The manuscript follows the frozen-core error of a silicon atom promoted from $3s^23p^2$ to $3s^13p^3$, in a spherical, spin-unpolarized local-density model. The $1s^22s^22p^6$ core is generated by a potential moved a fraction $h$ of the way from the reference atom's to the relaxed target's, and only the valence electrons then respond. The authors conclude from the figure that the error is quadratic along the whole path. The figure supports a narrower statement, and calculations already made for it could take the test further.

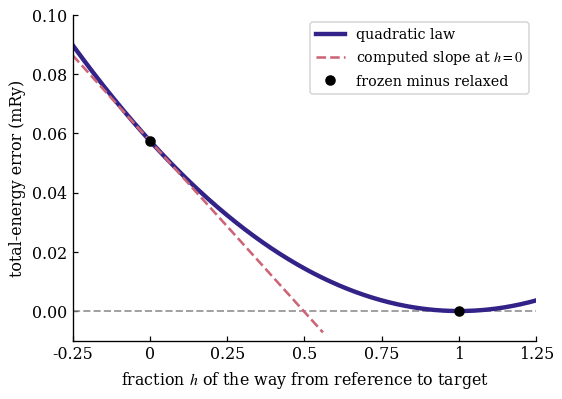

The strongest evidence here is the agreement between two quantities obtained differently. The height of the left black dot is a frozen-core total energy minus a fully relaxed one. The slope of the dashed line is a central difference between two frozen-core energies, with the core potential displaced by $\pm0.2$ in $h$. The relaxed energy cancels from that difference, so an error in its value would move the dot but leave the slope alone.

A power law connects the two. If the error were

$$\mathcal E(h)=\mathcal E(0)\,(1-h)^p,$$

its tangent at $h=0$ would reach zero at $h=1/p$. The exponent can therefore be read where the salmon line crosses the grey one: take the reciprocal of that $h$. The result is the exponent expected when the total energy is stationary with respect to the core, with first-order kinetic and potential errors cancelling. I would ask the authors to put this reading in the text, since it is a real test of the height against the slope.

It is, however, a test near the left dot. The right dot adds little, because at $h=1$ the frozen core is the target's own core and the error vanishes by construction. Between the dots, the dark blue curve is the quadratic law itself, scaled to the left dot. Its smooth passage through the middle of the plot is not evidence about the middle.

A counterexample shows how much freedom remains. Add to the blue curve

$$g(h)=0.0025\,h(1-h)^2+0.04\,h^2(1-h)^2\quad\text{(mRy)}.$$

This term vanishes at both dots and is flat at $h=1$, so stationarity is respected. Its contribution to the central difference is

$$\frac{g(0.2)-g(-0.2)}{0.4}=-0.0006\ \text{mRy}.$$

That is just the amount by which the computed slope, $-0.1156$ mRy per unit $h$, is steeper than the parabola's $-0.1150$. The modified curve thus reproduces every computed quantity in the figure, including the small mismatch in slope. Yet at $h=0.5$ it lies 0.0028 mRy above the blue curve. Compare that with the height of the blue curve there: the change is about one fifth. I do not suggest that the silicon core behaves this way, only that the plotted data do not exclude it.

**What would be needed**

1. *The sum of the two displaced energies.* The slope uses only their difference. The authors should also report

$$C=\mathcal E(0.2)+\mathcal E(-0.2)-2\mathcal E(0).$$

The quadratic law requires $C=0.08\,\mathcal E(0)$, or 0.0046 mRy. My counterexample would give 0.0075 mRy, so this combination separates two curves that the slope cannot. The relaxed energy cancels here too, and no new self-consistent calculation is required. The energies must be converged well below 0.001 mRy for the comparison to mean anything, but the quoted slope already presumes such precision.

2. *One frozen-core calculation at $h=0.5$.* If terms beyond fourth order are negligible and the energy is stationary at $h=1$, the slope and $C$ together fix the cubic and quartic corrections. A midpoint calculation would check that assumption where the figure has no data. The quadratic law predicts one quarter of the left dot's height; the result should be plotted as a third black dot, with the curve left unfitted to it.

3. *A statement of what the slope costs.* Half its magnitude estimates the error at $h=0$ without subtracting a relaxed total energy. But the direction of the displacement is defined by the relaxed target potential, so the relaxed problem has still been solved. The slope is a consistency check on the energy difference, and should not be presented as a way of avoiding the relaxed calculation.

If both new tests agree with the parabola, the authors may say that the error is quadratic along this path to the accuracy of those tests. Until then, I recommend this wording: "The computed slope and the frozen-minus-relaxed energy are consistent with a quadratic error at the reference core." A claim about other targets would need their own calculations, because the coefficient of the quadratic term depends on how the core is disturbed.